# Appendix: Position averaging and added blur in multipass writing

A pattern written in $N$ passes receives its dose from $N$ images that are slightly displaced against each other. The displacements act twice: their mean moves the edge, and their scatter widens it. The problems below derive both effects and then apply them to an eight-pass multibeam exposure.

**Conventions.** A straight edge lies at $x=0$, with the exposed region at $x<0$. Pass $i$ delivers the fraction $w_i\ge 0$ of the dose, with $\sum_i w_i=1$; equal doses mean $w_i=1/N$. The image of pass $i$ is displaced rigidly by $u_i$ along $x$. The point spread function along $x$ is a normalised Gaussian $p(x)$ of zero mean and variance $\sigma^2$, the same in every pass. Doses add linearly, and the resist edge lies where the total dose equals half the large-area dose $D_0$. The displacements are

$$u_i=g+e_i ,$$

where $g$ is common to all passes and has variance $c$, and the $e_i$ have variance $v$. All these errors have zero mean and are mutually independent. The weights are fixed without reference to the errors. Angle brackets denote the average over the errors, and a bar denotes the dose-weighted mean over the passes, $\bar u=\sum_i w_iu_i$.

## Problem 1: Where does the summed edge lie?

Find the edge position $X$ to first order in the displacements, and then the leading correction.

**Solution.** An undisplaced pass of full dose gives the profile

$$f(x)=D_0\int_x^\infty p(s)\,ds ,\qquad f(0)=\tfrac12 D_0 .$$

The total dose is $\sum_i w_i f(x-u_i)$, so the edge condition reads

$$\sum_i w_i\,[f(X-u_i)-f(0)]=0 .$$

Near its maximum the Gaussian is $p(s)=p(0)\,[1-s^2/(2\sigma^2)+\dots]$. Integration from 0 to $\delta$ gives

$$f(\delta)-f(0)=-D_0\,p(0)\left[\delta-\frac{\delta^3}{6\sigma^2}+O(\delta^5)\right].$$

With $\delta=X-u_i$ the edge condition becomes

$$X-\bar u=\frac{1}{6\sigma^2}\sum_i w_i\,(X-u_i)^3+\dots$$

To first order the right-hand side vanishes, and

$$X=\bar u .$$

This is the linear regime: the edge follows the dose-weighted mean displacement. Inserting $X=\bar u$ on the right gives the leading correction,

$$X=\bar u-\frac{m_3}{6\sigma^2},\qquad m_3=\sum_i w_i\,(u_i-\bar u)^3 .$$

The correction vanishes for displacements distributed symmetrically about their mean. It is of third order in the displacements.

## Problem 2: How much does the edge position vary?

Find the variance of $X$ in the linear regime, and the division of the dose that makes it smallest.

**Solution.** Because the weights add up to one, the common error passes through the mean unchanged:

$$\bar u=g+\sum_i w_i e_i .$$

The terms are independent, so their variances add:

$$\operatorname{Var}X=c+v\,Q,\qquad Q=\sum_i w_i^2 .$$

To find the smallest $Q$, expand a sum of squares:

$$0\le\sum_i\left(w_i-\frac1N\right)^2=Q-\frac2N+\frac1N=Q-\frac1N .$$

Thus $Q\ge 1/N$, with equality for equal doses. In that case

$$\boxed{\operatorname{Var}X=c+\frac{v}{N}}$$

More passes reduce the independent part and leave $c$ untouched. As $N\to\infty$ the variance tends to $c$.

## Problem 3: How much blur is added?

The summed exposure has the effective point spread function $P(x)=\sum_i w_i\,p(x-u_i)$. Find its variance about its own centroid, and average the result over the errors.

**Solution.** The centroid of $P$ is $\bar u$. For each term, write $x-\bar u=(x-u_i)+(u_i-\bar u)$ and square. The cross term integrates to zero because $p$ has zero mean. Hence

$$\int (x-\bar u)^2P(x)\,dx=\sigma^2+S,\qquad S=\sum_i w_i\,(u_i-\bar u)^2 .$$

$S$ is the added squared blur of one particular exposure. The common error $g$ cancels in $u_i-\bar u$, so it adds no blur. Expanding the square gives

$$S=\sum_i w_iu_i^2-\bar u^2 .$$

Each $u_i$ has zero mean and variance $c+v$, and $\langle\bar u^2\rangle=c+vQ$ from Problem 2. Therefore

$$\langle S\rangle=(c+v)-(c+vQ)=v\,(1-Q),$$

and for equal doses

$$\boxed{\langle S\rangle=v\left(1-\frac1N\right)}$$

The two boxed results obey a sum rule:

$$\operatorname{Var}\bar u+\langle S\rangle=c+v .$$

Multipass writing thus converts placement variance into blur variance at a fixed total. Going from $N$ to $N+1$ equal passes moves the amount $v/[N(N+1)]$ from the first term to the second.

The calculation holds for each axis separately, with $v$ the variance along that axis. If both axes have the same $v$, the mean squared radius of the blur grows by $2v(1-1/N)$.

## Problem 4: What does the blur do to the dose slope?

Let the doses be equal and the errors $e_i$ Gaussian. Find the mean magnitude of the dose slope at the edge in the linear regime, relative to its value without displacements.

**Solution.** Differentiating the total dose gives a slope of magnitude $D_0P(x)$. In the linear regime the edge lies at $\bar u$, where

$$P(\bar u)=\frac1N\sum_i p(u_i-\bar u).$$

The deviation $d_i=u_i-\bar u=e_i-\bar e$ is a linear combination of independent Gaussian variables, so it is itself Gaussian. Its mean is zero, and its variance is

$$\langle d_i^2\rangle=v-\frac{2v}{N}+\frac vN=v\left(1-\frac1N\right)=\langle S\rangle .$$

The average of $p(d_i)$ is the integral of a product of two centred Gaussians with variances $\sigma^2$ and $\langle S\rangle$:

$$\langle P(\bar u)\rangle=\frac{1}{\sqrt{2\pi\,(\sigma^2+\langle S\rangle)}} .$$

Without displacements the value is $1/\sqrt{2\pi\sigma^2}$. The ratio of the slopes is therefore

$$\rho=\frac{\sigma}{\sqrt{\sigma^2+v(1-1/N)}} .$$

For $N=1$ the ratio is 1: a single displaced image keeps its slope. For $v>0$ the ratio falls as $N$ grows and tends to $\sigma/\sqrt{\sigma^2+v}$.

## Problem 5: What if passes share a beamlet?

In a multibeam writer, let each pass write the edge segment with one beamlet. Every beamlet has a fixed offset of variance $B$, and every pass adds a fresh jitter of variance $J$. The $N$ equal passes use $M$ different beamlets, each of them $N/M$ times. Offsets, jitters and the common error have zero mean and are mutually independent. Find the edge variance and the added blur.

**Solution.** Let $b_m$ be the offset of beamlet $m$ and $j_i$ the jitter of pass $i$. Each beamlet carries the dose fraction $1/M$, so

$$\bar u=g+\frac1M\sum_{m=1}^{M}b_m+\frac1N\sum_{i=1}^{N}j_i .$$

The variances add:

$$\operatorname{Var}X=c+\frac BM+\frac JN .$$

A single pass has the variance $c+B+J$. The expansion of $S$ in Problem 3 used the zero mean and the equal variance of the $u_i$, which still hold. The added blur is again the single-pass variance minus the variance of the mean:

$$\langle S\rangle=B\left(1-\frac1M\right)+J\left(1-\frac1N\right).$$

For $M=N$ all pass errors are independent, and the boxed results return with $v=B+J$. For $M=1$ the offset acts as a common error: the edge variance contains the whole of $B$, and the blur contains none of it. The number of different beamlets averages the offsets, while the number of passes averages the jitter.

## Problem 6: Eight passes with redundant beamlets

A model writer exposes an edge in eight passes. The following standard deviations along $x$ are assumed: common error 0.6 nm, beamlet offset 1.5 nm and pass jitter 0.8 nm. The point spread function has an assumed $\sigma$ of 5 nm.

(a) Compare a single pass, eight passes with the same beamlet, and eight passes with eight different beamlets.

(b) One of the eight beamlets is switched off. Its dose is either added to that of one other beamlet, within that beamlet's own pass, or spread evenly over the remaining seven. Which choice places the edge better?

(c) Seven images coincide and the eighth is displaced by an assumed 3 nm. Compare the linear edge shift with the full threshold crossing.

**Solution.** For different beamlets the independent variance per pass is $v=B+J$, which equals 2.89 nm².

**(a)** The first two cases follow from Problem 5 with $N=M=1$ and with $N=8$, $M=1$. The third has $N=M=8$, so that

$$\operatorname{Var}X=c+\frac v8,\qquad \langle S\rangle=\frac{7v}{8} .$$

**(b)** If one beamlet takes over the missing dose, the weights are one of $2/8$, six of $1/8$ and one of zero. A doubled dose in the same pass carries the same offset and the same jitter, so its displacement counts with the full weight $2/8$. Then

$$Q=\frac{4+6}{64}=\frac{5}{32},\qquad \operatorname{Var}X=c+\frac{5v}{32},\qquad \langle S\rangle=\frac{27v}{32} .$$

If the dose is spread evenly, the exposure is an equal-dose one with seven passes, and $Q=1/7$. Since $1/7<5/32$, even spreading gives the smaller edge variance. By the sum rule it also gives the larger blur.

The table collects the results. The last column is $\sqrt{\sigma^2+\langle S\rangle}$.

| Exposure | Edge standard deviation (nm) | Added squared blur $\langle S\rangle$ (nm²) | Total rms blur (nm) |
|---|---|---|---|
| One pass | 1.80 | 0 | 5 |
| Eight passes, same beamlet | 1.64 | 0.560 | 5.06 |
| Eight passes, eight beamlets | 0.849 | 2.53 | 5.25 |
| One beamlet off, another doubled | 0.901 | 2.44 | 5.24 |
| One beamlet off, dose spread over seven | 0.879 | 2.48 | 5.24 |

Eight different beamlets reduce the edge standard deviation to less than half its single-pass value. Repeating the same beamlet does not, because its fixed offset survives the averaging. If offsets and jitter are Gaussian, Problem 4 gives the price of the averaging with eight beamlets: the mean dose slope at the edge falls by 4.70 percent.

**(c)** Let $a$ be the displacement of the eighth image. The mean displacement is $\bar u=a/8$. The deviations from it are $7a/8$ with weight $1/8$ and $-a/8$ with weight $7/8$, so

$$m_3=\frac18\left(\frac{7a}{8}\right)^3-\frac78\left(\frac a8\right)^3=\frac{21}{256}\,a^3 .$$

The full edge condition for the Gaussian profile is

$$7\,\operatorname{erf}\frac{X}{\sqrt2\,\sigma}+\operatorname{erf}\frac{X-a}{\sqrt2\,\sigma}=0 .$$

The linear shift is 0.375 nm. With the cubic correction of Problem 1 it becomes 0.360 nm, and the numerical root of the full condition is 0.361 nm. The linear result exceeds the full one by 4.00 percent for this displacement.

The plot below shows the edge shift against the displacement $a$ of the eighth image, with $\sigma$ held at 5 nm and the other seven images coinciding; the vertical line marks the displacement of 3 nm used here. The three results merge at small $a$. At larger $a$ the full threshold crossing levels off, while the linear shift keeps growing and the cubic correction bends the curve back down.

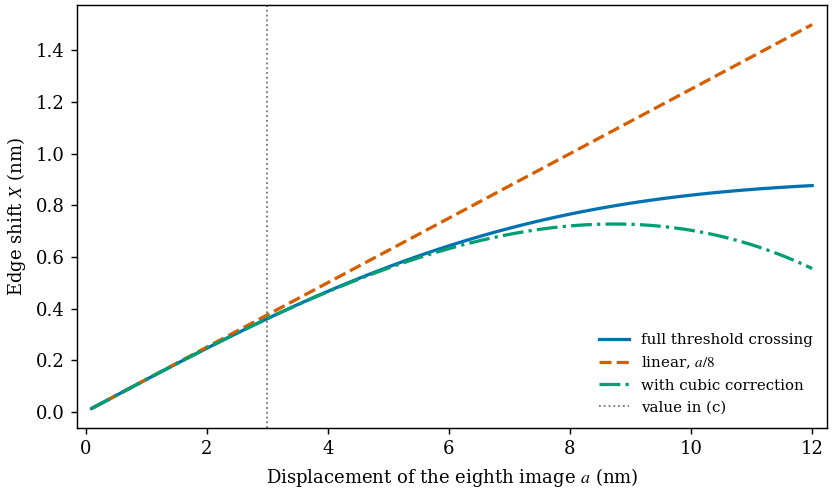

For the model writer with all eight beamlets active, the edge variance is thus $c+v/8$ in the linear regime, and the mean squared blur along $x$ grows by $7v/8$.